\section*{Energy of a rectangular electron-beam shot}

A variable-shaped beam writes a pattern as rectangles of uniform dose. Scattered electrons carry energy beyond each rectangle. For a kernel made of Gaussians the deposited energy density has a closed form in error functions. Problems 1 and 2 derive the form, Problems 3 and 4 extract limits and edge slopes, and Problems 5 and 6 apply it to a 50 kV shot on a model EUV mask blank with a tantalum-based absorber.

\subsection*{Conventions}

The resist lies in the $xy$ plane. The dose $D$ is the incident charge per area. The quantity $E(x,y)$ is the deposited energy density at a fixed depth of the resist, divided by the energy density per unit dose that a uniform exposure of the whole plane would deposit there. So $E$ has the unit of a dose, and $E=D$ for an infinite uniform exposure.

Three premises hold throughout: contributions of different points add linearly, the kernel is the same at every position, and it depends on distance alone. The kernel is
\begin{equation}
f(r)=\sum_k w_k\,\frac{e^{-r^2/s_k^2}}{\pi s_k^2},
\qquad \sum_k w_k=1,\qquad w_k>0,\quad s_k>0 .
\label{kernel}
\end{equation}
The range $s_k$ is the distance at which term $k$ has fallen to $1/e$ of its central value. Each Gaussian integrates to one over the plane,
\begin{equation}
\int_0^\infty \frac{e^{-r^2/s_k^2}}{\pi s_k^2}\,2\pi r\,dr=1 ,
\end{equation}
so the whole kernel does too. The error function is
\begin{equation}
\operatorname{erf}(z)=\frac{2}{\sqrt\pi}\int_0^z e^{-t^2}\,dt ,
\end{equation}
which is odd, increases with $z$, and tends to $1$ as $z\to\infty$.

\subsection*{Problem 1: one Gaussian and one strip}

A normalised one-dimensional Gaussian of range $s$ is spread from every point $x'$ of the interval $x_1<x'<x_2$. Find the sum of the contributions at $x$.

\paragraph{Solution.} The required integral is
\begin{equation}
X(x)=\int_{x_1}^{x_2}\frac{e^{-(x-x')^2/s^2}}{\sqrt\pi\,s}\,dx' .
\end{equation}
Substitute $t=(x-x')/s$, so that $dx'=-s\,dt$. The lower limit becomes $(x-x_1)/s$ and the upper limit $(x-x_2)/s$. The minus sign exchanges the limits:
\begin{equation}
X(x)=\frac{1}{\sqrt\pi}\int_{(x-x_2)/s}^{(x-x_1)/s}e^{-t^2}\,dt
=\frac12\left[\operatorname{erf}\frac{x-x_1}{s}-\operatorname{erf}\frac{x-x_2}{s}\right].
\label{strip}
\end{equation}
Since $x-x_1>x-x_2$ and the error function increases, $X$ is positive. The integral over the whole line would be one, so $0<X<1$ for a finite strip.

\subsection*{Problem 2: the rectangle and the full kernel}

The rectangle $x_1<x<x_2$, $y_1<y<y_2$ receives the uniform dose $D$. Find $E(x,y)$ for the kernel (\ref{kernel}).

\paragraph{Solution.} Linearity gives
\begin{equation}
E(x,y)=D\int_{x_1}^{x_2}\!\int_{y_1}^{y_2}
f\!\left(\sqrt{(x-x')^2+(y-y')^2}\right)dy'\,dx' .
\end{equation}
The squared distance is a sum, so each Gaussian is a product:
\begin{equation}
\frac{e^{-[(x-x')^2+(y-y')^2]/s_k^2}}{\pi s_k^2}
=\frac{e^{-(x-x')^2/s_k^2}}{\sqrt\pi\,s_k}\;
\frac{e^{-(y-y')^2/s_k^2}}{\sqrt\pi\,s_k}.
\end{equation}
The limits of $x'$ do not depend on $y'$, so the double integral of each term splits into two strip integrals. Let $X_k(x)$ be (\ref{strip}) with $s=s_k$, and let $Y_k(y)$ be the same expression with $y,y_1,y_2$. Then
\begin{equation}
E(x,y)=D\sum_k w_k\,X_k(x)\,Y_k(y).
\label{compact}
\end{equation}
Written out, the two factors $1/2$ combine to $1/4$:
\begin{equation}
\boxed{
\begin{aligned}
E(x,y)=\frac D4\sum_k w_k
&\left[\operatorname{erf}\frac{x-x_1}{s_k}-\operatorname{erf}\frac{x-x_2}{s_k}\right]\\
\times&\left[\operatorname{erf}\frac{y-y_1}{s_k}-\operatorname{erf}\frac{y-y_2}{s_k}\right].
\end{aligned}}
\label{result}
\end{equation}
The factorisation applies to each term. The sum keeps the pairs $X_kY_k$ together, because both factors of a pair belong to the same range. For several rectangles, linearity lets you add one expression (\ref{result}) per rectangle, each with its own dose.

\subsection*{Problem 3: limits and conservation}

(a) Find $E$ on the edge of an exposed half plane and at the corner of an exposed quarter plane. (b) Show that the edge of a finite rectangle lies below the half-plane value. (c) Integrate $E$ over the whole plane.

\paragraph{Solution.} (a) Put the edge at $x_2$ and let $x_1\to-\infty$. At $x=x_2$ the bracket in $x$ becomes $1-0$, so $X_k=1/2$ for every $k$. With $y_1\to-\infty$ and $y_2\to\infty$, $Y_k=1$. The weights sum to one, and
\begin{equation}
E_{\text{half-plane edge}}=\frac D2 .
\end{equation}
At the corner of a quarter plane both factors equal $1/2$, which gives $D/4$. Neither value depends on the ranges or on the division of the weights.

(b) For finite width $W=x_2-x_1$,
\begin{equation}
X_k(x_2)=\frac12\operatorname{erf}\frac{W}{s_k}<\frac12 ,
\label{edgeX}
\end{equation}
and $Y_k<1$. Since the weights are positive, $E(x_2,y)<D/2$. An isolated finite shot therefore needs more dose than a half plane to reach the same edge value.

(c) The integrand is positive, so the order of integration may be exchanged. Integrating the strip over $x$ first gives one for every $x'$, hence
\begin{equation}
\int_{-\infty}^{\infty}X_k\,dx=x_2-x_1,
\qquad
\iint E\,dx\,dy=D\,(x_2-x_1)(y_2-y_1).
\end{equation}
The integral of $E$ equals the incident charge. Scattering redistributes the contribution of the shot without changing its total.

\subsection*{Problem 4: edge slope and dose sensitivity}

A resist edge is placed where $E$ equals a threshold $T$. For an isolated rectangle, find the slope of $E$ and the movement of the edge with dose.

\paragraph{Solution.} The derivative of $\operatorname{erf}(z)$ is $2e^{-z^2}/\sqrt\pi$. From (\ref{strip}),
\begin{equation}
\frac{dX_k}{dx}=\frac{e^{-(x-x_1)^2/s_k^2}-e^{-(x-x_2)^2/s_k^2}}{\sqrt\pi\,s_k}.
\label{slope}
\end{equation}
To the right of the rectangle's middle, $x$ is farther from $x_1$ than from $x_2$, so the slope is negative for every $k$. To the left it is positive. On a line of constant $y$, $E$ has its maximum at the middle and crosses any lower positive threshold once on each side.

Write $E=D\,e(x)$ at fixed $y$. The edge position $x_e$ satisfies $D\,e(x_e)=T$. Differentiation at fixed $T$ gives $e\,dD+D\,e'\,dx_e=0$, or
\begin{equation}
\frac{dx_e}{d\ln D}=-\frac{e(x_e)}{e'(x_e)} .
\end{equation}
If the dose is set so that $x_e=x_2$, equations (\ref{edgeX}) and (\ref{slope}) give
\begin{equation}
\left.\frac{dx_e}{d\ln D}\right|_{x_2}
=\frac{\sqrt\pi\,\sum_k w_k\operatorname{erf}(W/s_k)\,Y_k}
{2\sum_k (w_k/s_k)\left(1-e^{-W^2/s_k^2}\right)Y_k}.
\label{latitude}
\end{equation}
The right-hand side is positive: more dose moves the right edge outward. For a half plane, $\operatorname{erf}(W/s_k)\to1$, the exponential vanishes and $Y_k\to1$, so
\begin{equation}
\left.\frac{dx_e}{d\ln D}\right|_{\text{half plane}}
=\frac{\sqrt\pi}{2\sum_k w_k/s_k}.
\label{halflatitude}
\end{equation}

\subsection*{Problem 5: an isolated shot on the mask blank}

A 50 kV beam writes a shot of width $W=$ 200 nm in $x$ and height $H=$ 1000 nm in $y$, centred at the origin. The reference dose is $D_0=$ 1 C/m$^2$. The model blank has a three-term kernel with these assumed parameters; its mid-range term is assigned to scattering in the tantalum-based absorber.

\begin{center}
\begin{tabular}{lcc}
Term & Assumed range $s_k$ (nm) & Assumed weight $w_k$\\
\hline
forward & 30 & 0.6\\
mid-range & 500 & 0.1\\
backscatter & 9000 & 0.3
\end{tabular}
\end{center}

The assumed threshold is $T=D_0/2$, which by Problem 3 prints the edge of a half plane in its drawn position at dose $D_0$. Find the printed width at $D_0$, the dose that restores the drawn width, and the dose sensitivity. Widths are taken along $y=0$.

\paragraph{Solution.} With $x_1=-W/2$, $x_2=W/2$ and $y=0$, the factor in $y$ is $Y_k=\operatorname{erf}(H/2s_k)$. The energy per dose is
\begin{equation}
e_s(x)=\frac12\sum_k w_k
\left[\operatorname{erf}\frac{x+W/2}{s_k}-\operatorname{erf}\frac{x-W/2}{s_k}\right]
\operatorname{erf}\frac{H}{2s_k}.
\label{shot}
\end{equation}
At the centre $e_s(0)=$ 0.619, above the value $1/2$ needed at dose $D_0$, so the shot prints. At the drawn edge,
\begin{equation}
e_s(W/2)=\frac12\sum_k w_k\operatorname{erf}\frac{W}{s_k}\operatorname{erf}\frac{H}{2s_k}.
\end{equation}
The forward, mid-range and backscatter terms contribute 0.300, 0.0181 and 2.36 × 10⁻⁴. Their sum is 0.318, below $1/2$ as Problem 3 requires. The mid-range term supplies 5.67\% of it.

Solving $e_s(x)=1/2$ gives crossings at $x=\pm$82.0 nm. At the reference dose the printed width is therefore 164 nm instead of 200 nm.

The drawn width is restored by
\begin{equation}
D=\frac{T}{e_s(W/2)}=\frac{D_0}{2e_s(W/2)} .
\end{equation}
This is 1.57 times the reference dose, or 1.57 C/m$^2$. An electron accelerated from rest through the voltage $V$ arrives with kinetic energy $qV$, where $q$ is the elementary charge. The incident energy of the corrected shot is therefore $V D W H=$ 1.57 × 10⁻⁸ J. Part (c) of Problem 3 concerns the normalised $E$; the incident energy is its separate counterpart in joules.

Raising the dose from $D_0$ to 1.57$\,D_0$ restores the drawn width, as the plot of $E/D_0$ along $y=0$ shows for the isolated shot with $W=$ 200 nm and $H=$ 1000 nm. At the reference dose the profile crosses the threshold inside the drawn right edge, at $x=$ 82.0 nm. At the corrected dose the whole profile is scaled up and the crossing lies on the drawn edge, at $x=$ 100 nm.

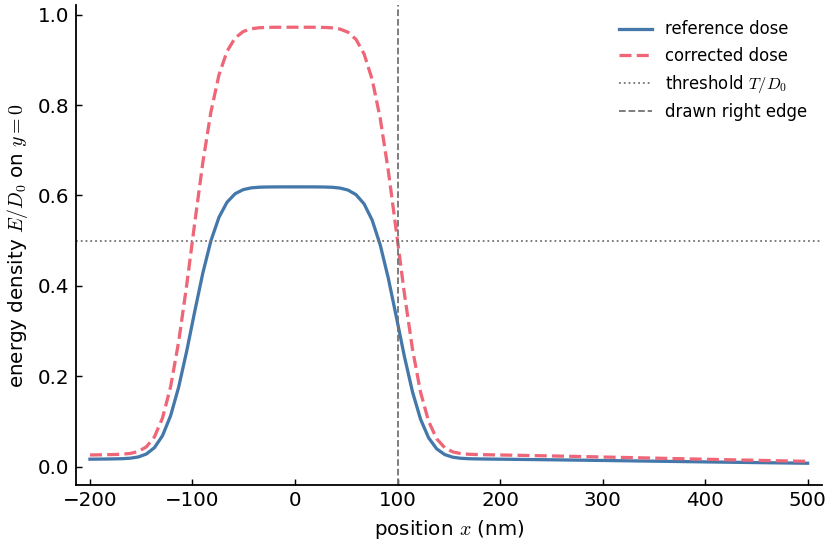

At the corners of the shot both brackets in (\ref{result}) start from a drawn edge:
\begin{equation}
E_{\text{corner}}=\frac D4\sum_k w_k\operatorname{erf}\frac{W}{s_k}\operatorname{erf}\frac{H}{s_k}.
\end{equation}
At the corrected dose this is 0.253$\,D_0$, below the threshold. The printed contour excludes the drawn corners even though it passes through the midpoints of the two long edges.

For the dose sensitivity, (\ref{latitude}) gives 28.2 nm per unit of $\ln D$. To first order, a dose increase of one percent moves each long edge outward by 0.282 nm and widens the shot by 0.563 nm. The half-plane formula (\ref{halflatitude}) gives 0.438 nm per percent for one edge. In this model the half-plane edge is the more sensitive of the two.

\subsection*{Problem 6: the same shot beside a large pad}

A square pad of side $P=$ 20000 nm is written at the fixed dose $D_0$. It lies to the right of the shot, centred on $y=0$, with a gap $g=$ 500 nm between the facing edges. Find the printed width if the shot keeps its isolated dose, and the dose that puts its right edge back in place. Then find the remaining error of the left edge.

\paragraph{Solution.} The pad extends from $W/2+g$ to $W/2+g+P$ in $x$, and from $-P/2$ to $P/2$ in $y$. Equation (\ref{result}) gives its energy per dose on $y=0$:
\begin{equation}
\begin{aligned}
e_p(x)=\frac12\sum_k w_k
\Big[&\operatorname{erf}\frac{x-W/2-g}{s_k}\\
&-\operatorname{erf}\frac{x-W/2-g-P}{s_k}\Big]
\operatorname{erf}\frac{P}{2s_k}.
\end{aligned}
\end{equation}
The total is $E=D\,e_s+D_0\,e_p$. At the shot's right edge the pad adds $e_p(W/2)=$ 0.132. If the shot keeps the isolated dose, both drawn edges lie above threshold. Solving $E=T$ on either side of the shot gives a printed width of 215 nm.

The condition $E(W/2)=T$ fixes the new shot dose:
\begin{equation}
D=D_0\,\frac{1/2-e_p(W/2)}{e_s(W/2)} .
\label{paddose}
\end{equation}
It equals 1.16$\,D_0$, lower than the isolated value because the pad already supplies part of the threshold. Midway across the gap the total is 0.166$\,D_0$. This is below $T$, so the shot and the pad print as separate features along $y=0$.

The left edge receives less from the pad. Since $e_s$ is even in $x$, (\ref{paddose}) leaves the deficit
\begin{equation}
T-E(-W/2)=D_0\left[e_p(W/2)-e_p(-W/2)\right].
\end{equation}
Near this edge $E$ rises towards the shot. Expanding $E$ to first order gives the inward displacement
\begin{equation}
\delta=\frac{D_0\left[e_p(W/2)-e_p(-W/2)\right]}
{D\,e_s'(-W/2)+D_0\,e_p'(-W/2)} ,
\end{equation}
which is 0.670 nm. Solving $E=T$ without the expansion gives 0.670 nm. One dose meets the condition at one edge; the gradient of the pad's contribution displaces the other.

The widths along $y=0$ are:

\begin{center}
\begin{tabular}{lcc}
Case & $D/D_0$ & Printed width (nm)\\
\hline
isolated, reference dose & 1 & 163.9\\
isolated, corrected & 1.57 & 200.0\\
beside pad, isolated dose & 1.57 & 214.7\\
beside pad, corrected & 1.16 & 199.3
\end{tabular}
\end{center}

These numbers belong to the model with the assumed kernel and threshold. For another kernel of the form (\ref{kernel}), replace the ranges and weights in (\ref{result}) and solve the same edge conditions.